# D- and G-optimal designs: the Kiefer–Wolfowitz equivalence

**Model.** A response at setting $x$ is $y=f(x)'\beta+\varepsilon$, with $p$ unknown parameters $\beta$. A prime denotes the transpose. The errors are uncorrelated, with mean zero and common variance $\sigma^2$. The design region $\mathcal X$ is compact, $f$ is continuous on it, and the $p$ components of $f$ are linearly independent functions on $\mathcal X$.

**Design.** An approximate design $\xi$ puts weights $w_k>0$, $\sum_k w_k=1$, on finitely many support points $x_k$. Its information matrix is
$$M(\xi)=\sum_k w_k f(x_k)f(x_k)'.$$
For nonsingular $M$, define
$$d(x,\xi)=f(x)'M(\xi)^{-1}f(x).$$
With $N$ runs, $n_k=Nw_k$ of them at $x_k$, least squares gives $\operatorname{Cov}\hat\beta=\sigma^2M^{-1}/N$. The predicted mean $f(x)'\hat\beta$ therefore has variance $\sigma^2 d(x,\xi)/N$.

**Criteria.** A design is D-optimal if it maximises $\det M$. It is G-optimal if it minimises $\max_{x\in\mathcal X}d(x,\xi)$, where a singular design is given the value $+\infty$.

**Theorem.** For a design $\xi^*$ with nonsingular $M$, these statements are equivalent:

- (a) $\xi^*$ is D-optimal.
- (b) $\xi^*$ is G-optimal.
- (c) $\max_x d(x,\xi^*)=p$.

If they hold, $d(x_k,\xi^*)=p$ at every support point.

Problems 1 to 4 prove the theorem. Problems 5 to 7 apply it to a resist with three solvents.

## Problem 1: a floor under the worst variance

Show that the weighted mean of $d$ over the support of any nonsingular design is $p$. Deduce a lower bound for $\max_x d$.

**Solution.** A scalar equals its trace, and the trace is cyclic:
$$\sum_k w_k d(x_k,\xi)=\operatorname{tr}\Big(M^{-1}\sum_k w_k f(x_k)f(x_k)'\Big)=\operatorname{tr}I_p=p.$$
A maximum is at least as large as a weighted mean, so
$$\max_{x\in\mathcal X}d(x,\xi)\ge p\quad\text{for every design.}$$

## Problem 2: moving weight to one point

Take weight $\alpha$ from a nonsingular design $\xi$ in proportion to its weights and place it at a point $x$. Find the new determinant. What does D-optimality of $\xi$ imply for $d$?

**Solution.** The new matrix is $M_\alpha=(1-\alpha)M+\alpha f(x)f(x)'$ with $0\le\alpha<1$. The matrix determinant lemma, $\det(A+uu')=\det A\,(1+u'A^{-1}u)$, with $A=(1-\alpha)M$ and $u=\sqrt\alpha f(x)$ gives
$$\det M_\alpha=(1-\alpha)^{p-1}\big[1-\alpha+\alpha\,d(x,\xi)\big]\det M.$$
The slope of the logarithm at the start of the move is
$$\frac{d}{d\alpha}\ln\det M_\alpha\Big|_{\alpha=0}=-(p-1)+d(x,\xi)-1=d(x,\xi)-p.$$
If $d(x,\xi)>p$ at some $x$, a small positive $\alpha$ raises the determinant. A D-optimal design therefore satisfies $d(x,\xi)\le p$ for all $x\in\mathcal X$.

## Problem 3: a determinant bound for all competitors

Let $\xi$ be nonsingular with $D=\max_x d(x,\xi)$. Bound $\det M(\eta)$ for an arbitrary design $\eta$, and treat the case $D=p$.

**Solution.** Let $\eta$ have weights $v_j$ at points $y_j$. The matrix $A=M(\xi)^{-1/2}M(\eta)M(\xi)^{-1/2}$ is symmetric and positive semidefinite, so its eigenvalues $\lambda_i$ are nonnegative. Their sum is
$$\sum_i\lambda_i=\operatorname{tr}\big(M(\xi)^{-1}M(\eta)\big)=\sum_j v_j d(y_j,\xi)\le D.$$
The inequality of arithmetic and geometric means then gives
$$\frac{\det M(\eta)}{\det M(\xi)}=\prod_i\lambda_i\le\Big(\frac1p\sum_i\lambda_i\Big)^p\le\Big(\frac Dp\Big)^p.$$

Two consequences follow.

- If $D=p$, no design has a larger determinant than $\xi$, so $\xi$ is D-optimal. A competitor with the same determinant needs equality in both steps. All its $\lambda_i$ are then 1, and $M(\eta)=M(\xi)$.
- Define the D-efficiency of $\xi$ as $[\det M(\xi)/\max_\eta\det M(\eta)]^{1/p}$. It is at least $p/D$.

## Problem 4: closing the equivalence

Prove the theorem from Problems 1 to 3.

**Solution.** *Existence of a D-optimal design.* If the vectors $f(x)$ did not span $\mathbb R^p$, some $a\neq0$ would give $a'f(x)=0$ on all of $\mathcal X$, against linear independence. Hence $p$ points with independent vectors exist, and equal weights on them give $\det M>0$. The set of all information matrices is the convex hull of $\{f(x)f(x)':x\in\mathcal X\}$. That set is compact, and so is its convex hull in finite dimension. The continuous function $\det$ attains its maximum there, and the maximum is positive.

*(a) ⇒ (c).* Problem 2 gives $d\le p$ everywhere, and Problem 1 gives $\max_x d\ge p$.

*(c) ⇒ (a).* This is Problem 3 with $D=p$.

*(c) ⇒ (b).* By Problem 1 no design has a maximum below $p$.

*(b) ⇒ (c).* A D-optimal design exists and has maximum $p$, by (a) ⇒ (c). The smallest attainable maximum is therefore $p$, and a G-optimal design has it.

*Support points.* Under (c), the numbers $d(x_k,\xi^*)$ are at most $p$, and their mean with positive weights is $p$. Each of them equals $p$. ∎

## Problem 5: six blends for a quadratic Scheffé model

A resist contains three solvents. Their blend is described by coordinates $x_i\ge0$ with $x_1+x_2+x_3=1$, and the mean response follows the quadratic Scheffé model
$$f(x)=(x_1,\;x_2,\;x_3,\;x_1x_2,\;x_1x_3,\;x_2x_3)',\qquad p=6.$$
Consider designs supported on the three vertices and the three edge midpoints of this triangle. Find the best weights for $\det M$, and the function $d$.

**Solution.** Define six functions, one for each point:
$$\ell_i=x_i(2x_i-1),\qquad \ell_{ij}=4x_ix_j\quad(i<j).$$
Each is 1 at its own point (vertex $i$, or the midpoint between vertices $i$ and $j$) and 0 at the other five. On the triangle $x_i^2=x_i-x_ix_j-x_ix_k$, where $i,j,k$ are distinct, so
$$\ell_i=x_i-2x_ix_j-2x_ix_k.$$
All six functions are thus linear combinations of the components of $f$, and $\ell(x)=Af(x)$ with a constant matrix $A$.

Let $F$ be the matrix whose columns are $f$ at the six points. Evaluating $\ell=Af$ at these points gives $I=AF$, so $F$ is invertible and $\ell(x)=F^{-1}f(x)$. With $W=\operatorname{diag}(w_1,\dots,w_6)$ we have $M=FWF'$, hence
$$\det M=(\det F)^2\prod_k w_k,\qquad d(x)=\ell(x)'W^{-1}\ell(x)=\sum_k\frac{\ell_k(x)^2}{w_k}.$$
For weights of sum 1 the product is largest when all are equal, so $w_k=1/6$. Call this design $\xi^*$. It has
$$d(x,\xi^*)=6\,S(x),\qquad S=\sum_i x_i^2(2x_i-1)^2+16\sum_{i<j}x_i^2x_j^2.$$

## Problem 6: optimality over the whole triangle

Problem 5 compared weights on six fixed points. Show that $\xi^*$ is D- and G-optimal among all designs on the triangle, and that it is the unique D-optimal design.

**Solution.** By the theorem it suffices to show $S\le1$, with equality somewhere. Put $q=x_1x_2+x_1x_3+x_2x_3$ and $r=x_1x_2x_3$. Since the $x_i$ sum to 1,
$$\sum x_i^2=1-2q,\quad \sum x_i^3=1-3q+3r,\quad \sum x_i^4=1-4q+2q^2+4r,$$
and $\sum_{i<j}x_i^2x_j^2=q^2-2r$. Insert these in $S=\sum(4x_i^4-4x_i^3+x_i^2)+16\sum_{i<j}x_i^2x_j^2$:
$$S=1-6q+24q^2-28r,\qquad 1-S=2\big[3q(1-4q)+14r\big].$$

*Case $q\le1/4$.* Both terms in the bracket are nonnegative, so $S\le1$. Equality needs $r=0$ together with $q=0$ or $q=1/4$. The first choice gives the vertices. In the second, one coordinate is zero and the other two have sum 1 and product $1/4$, which gives the edge midpoints.

*Case $q>1/4$.* Schur's inequality for nonnegative numbers, $\sum_i x_i(x_i-x_j)(x_i-x_k)\ge0$, reads $1-4q+9r\ge0$ here. Rewrite the bracket as
$$3q(1-4q)+14r=(4q-1)\Big(\frac{14}{9}-3q\Big)+\frac{14}{9}(1-4q+9r).$$
From $\sum x_i^2\ge q$ follows $1\ge3q$, so the second factor is at least $5/9$. The first product is positive, the last term is nonnegative, and $S<1$.

Thus $\max_x d(x,\xi^*)=6=p$, reached at the six support points and nowhere else. Statement (c) holds, so $\xi^*$ is D- and G-optimal.

The bound $S\le1$, in the form $d(x,\xi^*)\le6$, is plotted along two lines through the triangle, the edge $x_3=0$ and the median $x_2=x_3$. On the edge, $d$ touches the level $p=6$ at both vertices and at the midpoint between them. On the median it does so only at the two ends, a vertex and the midpoint of the opposite edge, and stays below in the interior of the triangle.

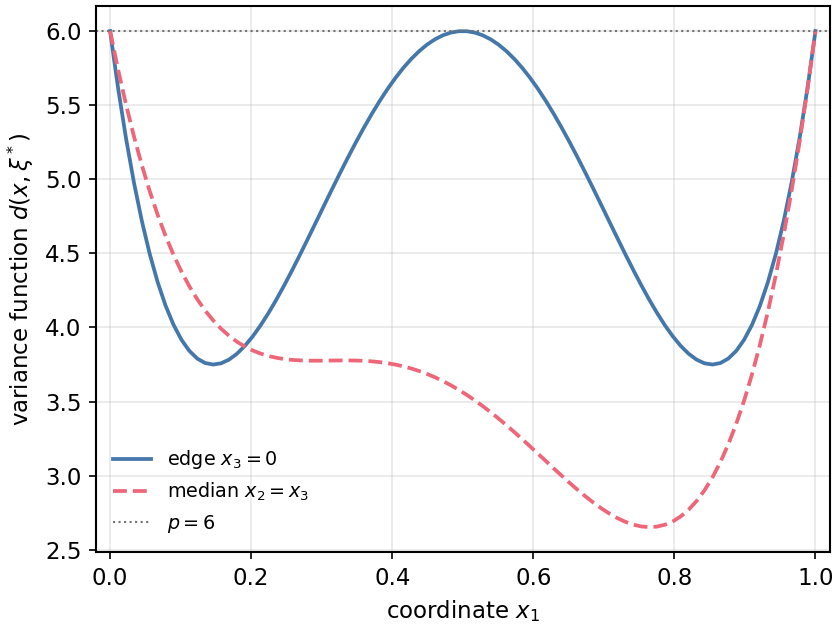

*Uniqueness.* By Problem 3, any other D-optimal design $\eta$ has $M(\eta)=M(\xi^*)$ and hence the same function $d$. By the theorem its support lies where $d=6$, that is, within the six points. Then $F(W_\eta-I/6)F'=0$, where $W_\eta$ is the diagonal matrix of its weights. Since $F$ is invertible, all its weights are $1/6$.

## Problem 7: planning the resist experiment

In a model resist, solvents A, B and C must have mass fractions in the solvent blend of at least 0.3, 0.2 and 0.1. The response is the film thickness after spin coating. Its mean is assumed to follow the model of Problem 5 in the coordinates $x_i=(c_i-l_i)/g$. Here $c_i$ are the mass fractions, $l_i$ their lower limits, and $g=1-l_1-l_2-l_3$. The assumed run-to-run standard deviation is $\sigma$ = 3 nm, with uncorrelated errors. The standard error of the predicted mean thickness must not exceed $s_0$ = 1.2 nm at any allowed blend.

1. Which blends should be mixed, and how many runs are needed?
2. Would the same number of runs suffice if the centroid $x=(1/3,1/3,1/3)$ were added and all seven blends were run equally often?

**Solution, part 1.** The limits make the allowed region the triangle of Problem 5, with $c_i=l_i+g\,x_i$. The optimal blends have these mass fractions:

| $x$ | A | B | C |
|---|---|---|---|
| $(1,0,0)$ | 0.700 | 0.2 | 0.1 |
| $(0,1,0)$ | 0.3 | 0.600 | 0.1 |
| $(0,0,1)$ | 0.3 | 0.2 | 0.500 |
| $(1/2,1/2,0)$ | 0.500 | 0.400 | 0.1 |
| $(1/2,0,1/2)$ | 0.500 | 0.2 | 0.300 |
| $(0,1/2,1/2)$ | 0.3 | 0.400 | 0.300 |

By Problem 1, every design with $N$ runs has a worst variance of at least $6\sigma^2/N$. The requirement therefore forces
$$N\ge\frac{6\sigma^2}{s_0^2},$$
which is 37.5 here, so no design with fewer than 38 runs can meet it. With $n$ runs on each of the six blends, $N=6n$ and the worst standard error is $\sigma/\sqrt n$. The smallest sufficient $n$ is 7, which makes 42 runs. The worst standard error is then 1.13 nm, reached at the six blends themselves.

**Solution, part 2.** Write $M$ for $M(\xi^*)$ and $f_c$ for $f$ at the centroid. There $q=1/3$ and $r=1/27$, so $d_c=f_c'M^{-1}f_c=34/9$. The seven-blend design has
$$M_7=\frac67\Big(M+\frac16f_cf_c'\Big).$$
The Sherman–Morrison formula gives
$$d_7(x)=\frac76\left[d(x,\xi^*)-\frac{\big(f(x)'M^{-1}f_c\big)^2}{6+d_c}\right].$$
Since $f(x)'M^{-1}f_c=6\,\ell(x)'\ell(c)$, where $c$ is the centroid, its value at a vertex is $6\cdot\frac13\cdot\big(-\frac13\big)=-\frac23$. There $d_7=\frac76\big(6-\frac1{22}\big)$, or 6.95. The subtracted term is nonnegative and $d(x,\xi^*)\le6$, so $d_7\le7$ everywhere.

With 42 runs, 6 on each of the seven blends, the standard error at a vertex is 1.22 nm. This exceeds the limit of 1.2 nm, so the answer is no.

The determinant formula of Problem 2 with $\alpha=1/7$ gives the D-efficiency of the seven-blend design:
$$\left[\Big(\frac67\Big)^5\Big(\frac67+\frac{d_c}{7}\Big)\right]^{1/6},$$
which is 0.930. This agrees with Problem 3, which guarantees at least $6/7$ because $d_7\le7$.

The centroid does buy a check of the model. Six blend means determine six coefficients, so the fit to $\xi^*$ passes through all six means whatever they are, and it cannot test the quadratic form. Seven means leave one degree of freedom for that test.